Appendix. Grating-lobe-free pitch of an end-fire silicon phased array

Problem

A row of N = 32 identical silicon waveguides ends at the facet of a chip and radiates into air, whose refractive index is taken as 1. The vacuum wavelength is λ = 1310 nm. The guides are equally spaced at a pitch d and carry equal amplitudes, and phase shifters set a constant phase step φ between neighbours. The beam is to be steered in the plane of the chip to any angle θ₀ from −θ_max to +θ_max, where θ_max = 60° is measured from the facet normal. Two layouts are proposed: layout A with d = 670 nm and layout B with d = 1000 nm.

Use the following model. The facet is the plane z = 0, air fills z > 0, and guide n is centred at x = nd, with n = 0, 1, …, N − 1. The electric field points along y and does not depend on y. Each guide contributes to the field on the facet a Gaussian of amplitude E₀ and assumed 1/e half-width w = 250 nm, multiplied by its phase factor. The field on the facet is the sum of these contributions. Coupling between the guides, and any dependence of the profile on pitch or steering angle, are excluded by assumption.

(a) Derive the angular distribution of the radiated power and the directions of its principal lobes.

(b) Find the condition on d under which no second principal lobe propagates at any required steering angle. Find the corresponding condition for steering over the whole half-space.

(c) For each layout, find the phase step that steers to θ_max, the direction of any second lobe, and the steering range that is free of one.

(d) Tighten the condition of (b) so that the second lobe is excluded out to its first zero, and test layout A against it.

(e) Find the share of the radiated power that each layout sends into the intended beam at θ₀ = θ_max.

Solution

Conventions

Fields vary in time as exp(−iωt), and amplitudes are peak values. Angles are positive from the +z axis towards +x. The impedance of free space is Z₀ = μ₀c, and the wavenumber in air is

k = 2π/λ = 2π/(1310 nm) = 0.00480 nm⁻¹.

Guide n carries the phase factor exp(inφ), so that a positive φ delays each guide relative to its neighbour at smaller x. Powers are counted per unit length along y.

(a) Radiation pattern and lobe directions

The field on the facet is

E(x, 0) = E₀ Σₙ exp(inφ) exp[−(x − nd)²/w²].   (1)

Define its Fourier transform by Ẽ(q) = ∫ E(x, 0) exp(−iqx) dx. The solution of the Helmholtz equation in z > 0 that has this boundary value and is outgoing or decaying is

E(x, z) = (1/2π) ∫ Ẽ(q) exp(iqx + ik_z z) dq,   k_z = √(k² − q²).   (2)

For |q| < k a component is a plane wave travelling at the angle θ given by q = k sin θ. For |q| > k the root is taken as k_z = i√(q² − k²), and the component is evanescent. We write u = q/k and call the interval |u| ≤ 1 the visible region; there u = sin θ. Its end points, the grazing directions θ = ±π/2, are counted as visible.

Shifting a Gaussian by nd multiplies its transform by exp(−iqnd). The transform of (1) therefore separates into a factor for one guide and a sum over the row:

Ẽ(q) = √π w E₀ exp(−q²w²/4) S(ψ),
S(ψ) = Σₙ exp(−inψ),   ψ = qd − φ = kdu − φ.   (3)

The sum is geometric, S = [1 − exp(−iNψ)]/[1 − exp(−iψ)], and its squared modulus, the array factor, is

|S|² = sin²(Nψ/2)/sin²(ψ/2).   (4)

To obtain the power, apply Faraday's law, which gives H_x = (i/kZ₀) ∂E/∂z. A plane wave of amplitude a then carries the time-averaged flux −½ Re(E H_x*) = k_z|a|²/(2kZ₀) along z. An evanescent component carries none, because its k_z is imaginary. Integrating the flux over x with Parseval's theorem gives

P = [1/(4πkZ₀)] ∫ k_z |Ẽ(q)|² dq,   taken over −k ≤ q ≤ k.

With k_z = k cos θ and dq = k cos θ dθ, this becomes the angular distribution

dP/dθ = [kw²E₀²/(4Z₀)] cos²θ exp(−½k²w² sin²θ) |S|².   (5)

The prefactor has the unit m⁻¹ · m² · (V/m)²/Ω = W/m, as a power per unit length requires.

The N unit phasors in S add to the largest possible modulus, N, when they are all in phase, that is, at ψ = 2πm with m an integer. These maxima are the principal lobes. The order m = 0 is the intended beam, and we define the steering angle θ₀ as the direction of its centre. Setting ψ = 0 at u = sin θ₀ gives the phase step

φ = kd sin θ₀.   (6)

The centre of order m then lies at

u_m = sin θ₀ + mλ/d.   (7)

The orders m ≠ 0 are the grating lobes. We call such a lobe propagating when its centre is visible, |u_m| ≤ 1. The weaker maxima of (4) between the principal lobes are side lobes, and the condition sought in (b) does not concern them.

Equation (7) contains neither w nor the refractive index of silicon: the spacing of the orders is set by the period of the field on the facet and by the wavelength in air.

(b) Condition on the pitch

Put s = sin θ_max. We require |u_m| > 1 for every m ≠ 0 and every steering angle with |sin θ₀| ≤ s. By the triangle inequality applied to (7),

|u_m| ≥ |m|λ/d − |sin θ₀| ≥ λ/d − s,

so λ/d > 1 + s is sufficient. It is also necessary. If λ/d ≤ 1 + s, steering to +θ_max places the order m = −1 at u₋₁ = s − λ/d, which is at least −1 and less than s, and hence visible. The necessary and sufficient condition is therefore

d < d_max = λ/(1 + sin θ_max).   (8)

With the data of the problem,

d_max = 1310 nm/(1 + 0.8660) = 702.0 nm.

At d = d_max and θ₀ = θ_max the order m = −1 lies at θ = −π/2, grazing the facet on the side opposite to the beam.

The bound falls as the steering range grows. To cover the whole half-space, meaning every angle with |θ₀| < π/2, the inequality λ/d > 1 + s must hold for every s < 1. This is equivalent to λ/d ≥ 2, or

d ≤ λ/2 = 655.0 nm.   (9)

Equality is allowed in (9) because the grazing steering directions were left out of the range. At d = λ/2 and θ₀ = π/2 the phase step is π, and the orders m = 0 and m = −1 lie at u = +1 and u = −1. If the grazing directions are included in the range, (9) becomes a strict inequality.

Conditions (8) and (9) carry over to guides of finite height. If all guides share one profile in x and y, the two-dimensional transform contains the same sum S, and a component with wavenumber k_y along y is visible when q² + k_y² ≤ k². An order with |u_m| > 1 is then evanescent for every k_y, while an order with |u_m| ≤ 1 is visible in the plane of the chip, where k_y = 0.

(c) The two layouts

For a pitch in the range λ/2 < d < λ, solving (8) for the angle shows that no grating lobe propagates as long as

|θ₀| < θ_c = arcsin(λ/d − 1).   (10)

Layout A has λ/d = 1310 nm/670 nm = 1.955. By (6), steering to 60° takes the phase step

φ = (0.004796 nm⁻¹)(670 nm)(0.8660) = 2.78 rad.

The nearest grating order lies at u₋₁ = 0.8660 − 1.955 = -1.089, outside the visible region. Equation (10) gives θ_c = 72.8°, which exceeds θ_max. Layout A thus meets the requirement, although its pitch is larger than λ/2 and does not serve the whole half-space.

Layout B has λ/d = 1310 nm/1000 nm = 1.310, and its phase step is

φ = (0.004796 nm⁻¹)(1000 nm)(0.8660) = 4.15 rad.

Now u₋₁ = 0.8660 − 1.310 = -0.444 is visible, and a second lobe leaves the facet at

θ₋₁ = arcsin u₋₁ = -26.4°.

The neighbouring orders, u₋₂ = -1.754 and u₊₁ = 2.176, are evanescent, so two principal lobes propagate. The range free of grating lobes ends at θ_c = 18.1°, short of θ_max.

No other choice of the constant phase step removes the second lobe while keeping a lobe at θ_max. The steps that place a principal lobe there differ by multiples of 2π, and they all give the same field (1). In particular, the step φ − 2π = −2.13 rad is the one that (6) prescribes for steering to θ₋₁: in layout B the two steering commands produce the same pattern.

(d) Allowance for the width of the lobe

Condition (8) concerns the centre of a lobe. For finite N each principal lobe has a width, and its flank can be visible while its centre is not. The zeros of (4) nearest to ψ = 2πm are at ψ = 2πm ± 2π/N, so the lobe of order m occupies the interval

u_m − λ/(Nd) < u < u_m + λ/(Nd).   (11)

The grating lobe that comes closest to the visible region is the order m = −1 at θ₀ = θ_max, together with its mirror image at −θ_max. It stays outside if its inner zero satisfies

s − λ/d + λ/(Nd) ≤ −1.

Solving for the pitch gives

d ≤ d_N = (1 − 1/N) λ/(1 + sin θ_max).   (12)

This bound tends to d_max as N → ∞. For the present array,

d_N = (1 − 1/32) × 702.0 nm = 680.1 nm.

Layout A satisfies (12) as well: the inner zero of its order m = −1 lies at u = -1.028. Read as a condition on the number of guides at a fixed pitch d < d_max, (12) becomes N ≥ 1/(1 − d/d_max). At d = 670 nm the right-hand side is 21.9, so at least 22 guides are needed.

The limiting pitch is plotted against the steering range θ_max at λ = 1310 nm, both as d_max from (8) and as d_N from (12) with N = 32. Both bounds fall as the range grows, d_max from λ to λ/2, and the pitch of layout B exceeds d_max beyond 18.1°. The pitch of layout A lies below both curves at the required 60° and reaches d_max only at 72.8°.

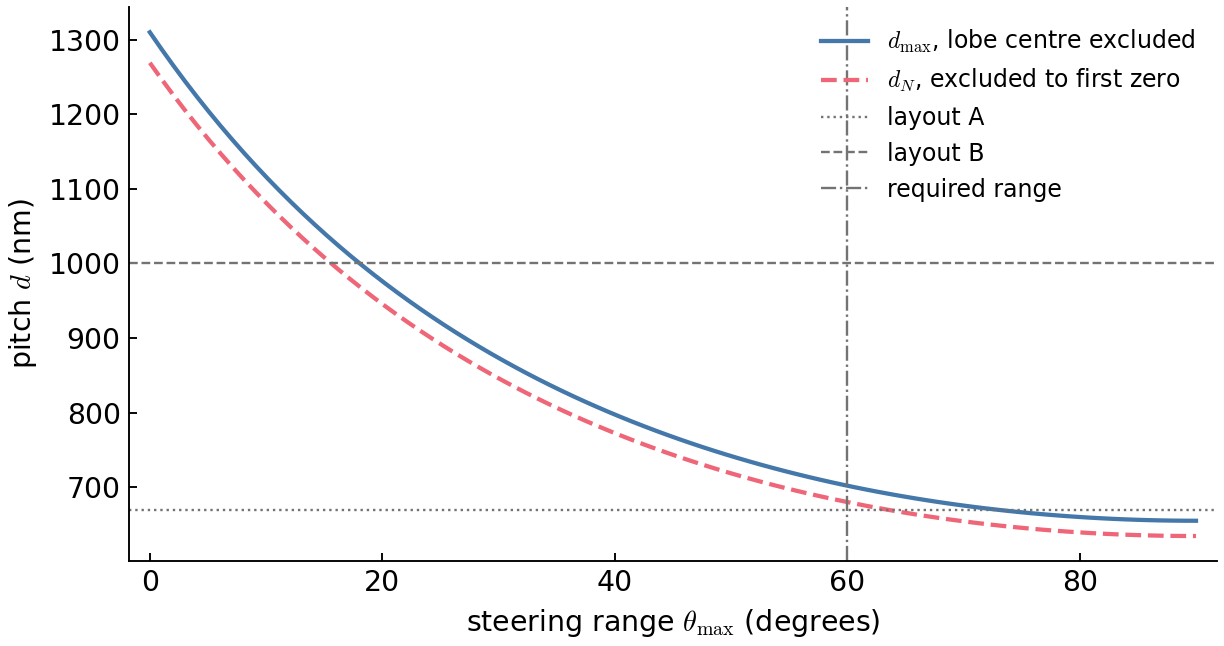

With m = 0, the interval (11) also gives the edges of the intended beam. At θ₀ = 60° the beam of layout A extends between zeros at 53.6° and 68.0°. That of layout B extends from 55.6° to 65.1°. At fixed N the smaller pitch gives the wider beam, since the width in u is 2λ/(Nd).

(e) Division of the power

Changing the variable in (5) from θ to u gives

P = [kw²E₀²/(4Z₀)] ∫ g(u) |S|² du,
g(u) = √(1 − u²) exp(−½k²w²u²),   (13)

where g is set to zero outside the visible region and is thus continuous for all u.

Consider first a long array. When |S|² is written as a double sum, its cross terms integrate to zero over one period of ψ, and the N diagonal terms give 2πN. The function |S|²/(2πN) therefore has unit area per period. By (4) it is bounded by 1/[2πN sin²(ψ/2)], which tends to zero as N → ∞ at any ψ that is not a multiple of 2π. Its area consequently concentrates around the points ψ = 2πm, in the principal lobes and in the side lobes that close in on them as N grows. Since dψ = kd du, each order, counted together with these side lobes, contributes (2πN/kd) g(u_m) to the integral in (13), and to leading order in N its power is

P_m = [πNw²E₀²/(2Z₀d)] g(u_m).   (14)

In this limit layout A, with a single visible order, sends all of its radiated power into the order m = 0, side lobes included. Layout B divides the power between two orders in the ratio

P₋₁/P₀ = (cos θ₋₁/cos θ₀) exp[½k²w²(sin²θ₀ − sin²θ₋₁)].   (15)

The assumed half-width gives kw = (0.004796 nm⁻¹)(250 nm) = 1.199, and hence

P₋₁/P₀ = 1.79 × 1.49 = 2.67.

Both factors exceed 1 because the grating lobe is closer to the normal than the intended beam. The unwanted lobe is the stronger of the two, and the order m = 0, side lobes included, receives the share

P₀/(P₀ + P₋₁) = 27.3 %.

For N = 32 the shares follow from numerical integration of (5). In layout B the half-plane θ > 0, which contains the intended beam, receives 27.6 % of the radiated power, to be compared with the long-array value just found. Omitting the side lobes and counting the power between the first zeros of the intended beam, as located in (d), leaves 24.7 %.

In layout A the power between the first zeros is 86.8 % of the total. The remainder is in side lobes, since by (d) no part of a grating lobe is visible. These shares belong to the two-dimensional Gaussian model with the assumed w, whereas the bounds (8), (9) and (12) are independent of w.

Result

A uniform end-fire array radiating into air at 1310 nm has no propagating grating lobe for steering angles up to ±60° if d < 702.0 nm. With 32 guides, the grating lobe is excluded out to its first zero if d ≤ 680.1 nm. Steering over the whole half-space without a propagating grating lobe requires d ≤ 655.0 nm. Layout A meets the first two conditions. Layout B is free of grating lobes for |θ₀| < 18.1°, and when steered to 60° it emits a second lobe at -26.4°, which in the model carries 2.67 times the power of the intended beam in the long-array limit.